# Grain-boundary depletion width and barrier in an atomically thin sheet

## Problem

A straight grain boundary in an n-doped monolayer holds trapped electrons with a line charge of magnitude $Q$ per length. The ionised donors of the monolayer form a uniform charge $S$ per area. The sheet lies in a dielectric of permittivity $\varepsilon$.

(a) Find the half-width $w$ of the strip that the boundary empties of mobile electrons.

(b) Find the potential barrier between the undepleted sheet and a point at distance $a$ from the boundary, and its form for $a\ll w$.

(c) Evaluate both for a WS$_2$ boundary holding 0.05 electron per nm, encapsulated in hBN.

## Premises and conventions

SI units are used, and $e>0$ is the elementary charge. The sheet is the plane $y=0$, the boundary is the line $x=0$ in it, and nothing depends on the third coordinate.

1. The sheet has zero thickness and no polarisability of its own. The dielectric is uniform, isotropic and unbounded, with permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
2. The trapped charge is a continuous line of density $-Q$, and the donor charge is a continuous sheet of density $+S$, with $Q,S>0$.
3. The mobile electrons have density $n(x)\ge 0$ per area. The strip $|x|<w$ contains none of them, and the regions $|x|>w$ contain them. Apart from the line charge, the sheet charge is therefore
$$\sigma(x)=S-e\,n(x),\qquad \sigma=S\ \text{ for } |x|<w .$$
4. The electrons respond to the electrostatic force alone: diffusion and the compressibility of the electron gas are left out. Equilibrium then requires $E_x=0$ wherever $n>0$, and no electron at the edge of the strip may be pulled into it.
5. There is no gate and no applied field, so the field vanishes far from the boundary. The field is continuous up to the sheet except at $x=0$ and $x=\pm w$, and its energy near each edge $x=\pm w$ is finite per unit length of boundary.

## Part (a): the depletion width

### Step 1. The field as an analytic function

Above the sheet there is no charge, so
$$\partial_xE_x+\partial_yE_y=0,\qquad \partial_xE_y-\partial_yE_x=0 .$$
These are the Cauchy–Riemann equations for
$$F(z)=E_x-iE_y,\qquad z=x+iy,$$
which is therefore analytic for $y>0$. A line charge $\lambda$ at the origin has the field $\lambda(x,y)/[2\pi\varepsilon(x^2+y^2)]$, and hence $F=\lambda/(2\pi\varepsilon z)$.

The charge lies in the plane $y=0$, so $E_y$ has opposite signs on its two faces. Gauss's law for a flat box around the sheet gives $2\varepsilon E_y(x,0^+)=\sigma(x)$, or
$$E_y(x,0^+)=\frac{\sigma(x)}{2\varepsilon}\qquad(x\neq0).$$

### Step 2. The boundary conditions in one function

Define
$$H(z)=F(z)+\frac{iS}{2\varepsilon}.$$
On the upper face of the sheet the premises give

- for $0<|x|<w$: $\sigma=S$, so $H=E_x$, which is real;
- for $|x|>w$: $E_x=0$, so $H=i(S-\sigma)/(2\varepsilon)=i\,e\,n/(2\varepsilon)$, which is imaginary.

The function $s(z)=\sqrt{w^2-z^2}$, taken with positive real part for $y>0$, has the same pattern. On the upper face
$$s=\sqrt{w^2-x^2}\ \ (|x|<w),\qquad s=-i\,\mathrm{sgn}(x)\sqrt{x^2-w^2}\ \ (|x|>w),$$
and $s\simeq -iz$ for large $|z|$ in the upper half plane. The quotient
$$g(z)=\frac{H(z)}{s(z)}$$
is consequently real on the whole real axis, apart from the points $0$ and $\pm w$. By the Schwarz reflection principle, $g(\bar z)=\overline{g(z)}$ continues it analytically to the entire plane without these three points.

### Step 3. The form of $g$

*At $z=0$.* The field of the line charge dominates, and the rest of $F$ stays bounded. Thus $g$ has a simple pole there.

*At $z=\pm w$.* Let $r$ be the distance from the edge. A term $r^{-m}$ in $|g|$, with $m\ge1$, gives $|H|^2\propto r^{1-2m}$, because $|s|\propto r^{1/2}$. The energy near the edge then contains $\int r^{1-2m}\,r\,dr=\int r^{2-2m}\,dr$. This is finite at $r=0$ for $m=1$ and infinite for $m\ge2$. So $g$ has at most a simple pole at each edge.

*At infinity.* $F\to0$, so $H$ stays bounded while $|s|$ grows as $|z|$. Hence $g\to0$.

*Symmetry.* Reflection $x\to-x$ reverses $E_x$ and keeps $E_y$, so $H(-\bar z)=-\overline{H(z)}$, while $s(-\bar z)=\overline{s(z)}$. Together with $g(\bar z)=\overline{g(z)}$ this makes $g$ odd.

Subtracting the three pole terms from $g$ leaves a function that is analytic everywhere and tends to zero at infinity. Liouville's theorem makes it zero. With oddness, the pole terms combine to
$$g(z)=\frac{A}{z}+\frac{Bz}{w^2-z^2},\qquad A,B\ \text{real}.$$

### Step 4. The two constants

Near the origin $s\to w$, so $H\simeq wA/z$. This must equal the line-charge field $-Q/(2\pi\varepsilon z)$:
$$A=-\frac{Q}{2\pi\varepsilon w}.$$

At infinity $g\simeq(A-B)/z$ and $s\simeq-iz$, so $H\to-i(A-B)$. Since $F\to0$, the same limit is $iS/(2\varepsilon)$. Therefore
$$B=\frac{S}{2\varepsilon}+A=\frac{S}{2\varepsilon}-\frac{Q}{2\pi\varepsilon w}.$$

### Step 5. Equilibrium at the edge fixes $w$

Close to the edge $x=w$ the term with $B$ dominates if $B\ne0$. Outside and inside the strip it gives
$$e\,n\simeq\frac{2\varepsilon Bw}{\sqrt{x^2-w^2}}\quad(x\to w^+),\qquad
E_x\simeq\frac{Bw}{\sqrt{w^2-x^2}}\quad(x\to w^-).$$

- If $B<0$, the electron density is negative near the edge, which premise 3 forbids.
- If $B>0$, then $E_x>0$ just inside the edge. The force $-eE_x$ on an electron points towards the boundary, so electrons enter the strip, which premise 4 forbids.

Hence $B=0$, and
$$\boxed{\,w=\frac{Q}{\pi S}\,}$$

### Step 6. Field and charge, and a check of neutrality

With $B=0$ and $A=-S/(2\varepsilon)$, the field above the sheet is
$$F(z)=-\frac{S}{2\varepsilon}\left[i+\frac{\sqrt{w^2-z^2}}{z}\right].$$
Its values on the sheet are
$$E_x(x)=-\frac{Q}{2\pi\varepsilon w}\,\frac{\sqrt{w^2-x^2}}{x}\qquad(0<|x|<w),$$
$$e\,n(x)=S\sqrt{1-\frac{w^2}{x^2}}\qquad(|x|>w).$$
The density $n$ is positive outside the strip and falls continuously to zero at its edges. Inside the strip, $E_x$ points towards the negative line, so the force on an electron points away from it. Both equilibrium conditions are met.

The net charge of the sheet outside the strip follows from
$$\int_w^\infty\left(1-\sqrt{1-\frac{w^2}{x^2}}\right)dx
=\left[x-\sqrt{x^2-w^2}+w\arccos\frac{w}{x}\right]_w^\infty
=w\left(\frac{\pi}{2}-1\right).$$
Adding the strip and both outer regions gives
$$2Sw+2Sw\left(\frac{\pi}{2}-1\right)=\pi Sw=Q .$$
The positive charge of the sheet balances the line charge. The strip supplies $2Sw=2Q/\pi$ of it, and the partly emptied regions outside supply $Q(1-2/\pi)$.

This also shows why balancing $Q$ against the strip alone gives the wrong width. That balance would set the half-width to $h=Q/(2S)$ with $\sigma=0$ beyond it. The field in the sheet at $x>h$ would then be
$$E_x=\frac{1}{2\pi\varepsilon}\left[S\ln\frac{x+h}{x-h}-\frac{Q}{x}\right]
=\frac{S}{2\pi\varepsilon}\left[\ln\frac{1+h/x}{1-h/x}-\frac{2h}{x}\right].$$
The series $\ln[(1+q)/(1-q)]=2(q+q^3/3+q^5/5+\dots)$, with $q=h/x$, makes this positive. Mobile electrons would feel a force there, in conflict with premise 4.

## Part (b): the barrier

### Step 7. Integration of the field

The potential is constant along the sheet for $|x|>w$, because $E_x=0$ there. Let $\Phi$ be the potential of this region minus the potential at $x=a$, with $0<a<w$. Then
$$\Phi=V(w)-V(a)=-\int_a^wE_x\,dx=\frac{Q}{2\pi\varepsilon w}\int_a^w\frac{\sqrt{w^2-x^2}}{x}\,dx .$$
Put $x=wt$ and $\tau=a/w$. The integral becomes $w\int_\tau^1\sqrt{1-t^2}\,dt/t$. To find an antiderivative, write $p=\sqrt{1-t^2}$, so that $dp/dt=-t/p$. Then
$$\frac{d}{dt}\left[\ln\frac{1+p}{t}-p\right]
=\frac{t}{1+p}-\frac1t=\frac{t^2-1-p}{t(1+p)}=-\frac{p(p+1)}{t(1+p)}=-\frac{p}{t}.$$
The bracket vanishes at $t=1$. Its value at $t=\tau$ is therefore the required integral:
$$\Phi=\frac{Q}{2\pi\varepsilon}\left[\ln\frac{1+\sqrt{1-\tau^2}}{\tau}-\sqrt{1-\tau^2}\right],\qquad \tau=\frac aw .$$

### Step 8. Cutoff much smaller than the width

For $\tau\to0$ the square roots tend to 1, which gives
$$\boxed{\,\Phi\simeq\frac{Q}{2\pi\varepsilon}\left[\ln\frac{2w}{a}-1\right],\qquad a\ll w\,}$$

The error can be bounded. Let $p_0=\sqrt{1-\tau^2}$. The full bracket minus the short one is
$$\delta=\ln\frac{1+p_0}{2}+1-p_0=\int_{p_0}^1\frac{p}{1+p}\,dp .$$
The integrand lies between 0 and $1/2$, and $1-p_0=\tau^2/(1+p_0)\le\tau^2$. Hence
$$0\le\delta\le\frac{\tau^2}{2}.$$
The short form thus lies below the full one by at most $Q\tau^2/(4\pi\varepsilon)$.

An electron has energy $-eV$, so the line $x=a$ lies higher in electron energy than the undepleted sheet by $e\Phi$. The barrier grows without limit as $a\to0$, because the trapped charge is treated as a line. The length $a$ is therefore part of the result and must be stated with it.

## Part (c): numerical illustration

**Data.** The boundary holds 0.05 electron per nm, so
$$Q=e\lambda,$$
with $\lambda$ equal to this number per length. The donor density is an assumed 10¹¹ cm$^{-2}$, called $N$, and $S=eN$. The hBN is represented by a uniform isotropic dielectric with an assumed relative permittivity $\varepsilon_r=$ 5. The cutoff $a$ is assumed equal to the in-plane lattice constant of bulk 2H-WS$_2$, 3.153 Å (compiled value, arXiv:1605.07067).

**Width.** The elementary charge cancels:
$$w=\frac{Q}{\pi S}=\frac{\lambda}{\pi N}.$$
This gives $w=$ 15.9 nm, and a full depleted width $2w=$ 31.8 nm.

**Validity of the short form.** The ratio $\tau=a/w$ is 0.0198. By Step 8, the error of the bracket is at most $\tau^2/2=$ 2.0 × 10⁻⁴.

**Barrier.** The prefactor and the bracket are

| Quantity | Value |
|---|---|
| $Q/(2\pi\varepsilon_r\varepsilon_0)$ | 28.8 mV |
| $\ln(2w/a)-1$ | 3.61 |
| $\Phi$, short form | 104 mV |
| $\Phi$, full form of Step 7 | 104 mV |

The electron-energy barrier from the short form is $e\Phi=$ 104 meV. The width rests on the assumed donor density, and the barrier also rests on the assumed permittivity and cutoff. Both values therefore belong to this model of the encapsulated boundary.

How strongly does the barrier depend on the cutoff $a$, and how far does the short form hold? The plot shows both forms of $\Phi$ against $a$, with $\lambda=$ 0.05 nm$^{-1}$, $N=$ 10¹¹ cm$^{-2}$ and $\varepsilon_r=$ 5 held fixed. For $a\ll w$ the curves coincide and fall linearly with $\ln a$; towards the edge of the strip the short form drops below the full one, which reaches zero at $a=w$.

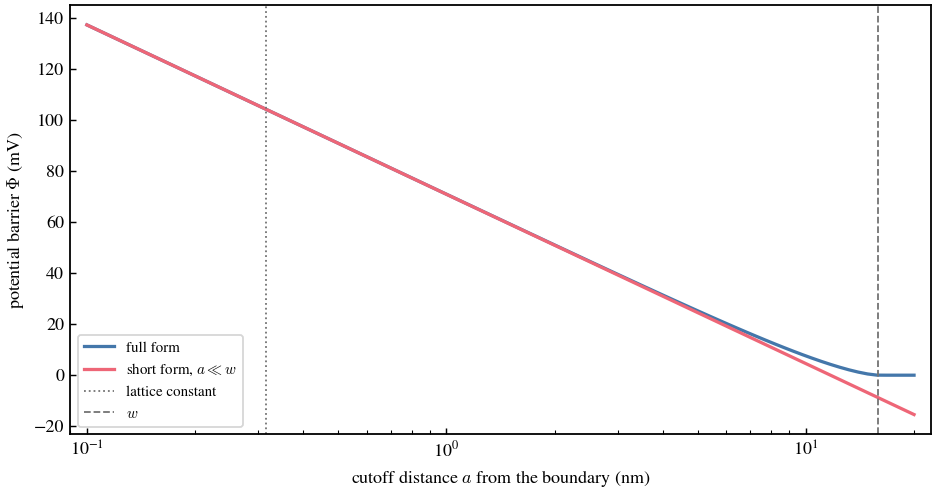

**Answer:** $w=$ 15.9 nm and $\Phi=$ 104 mV.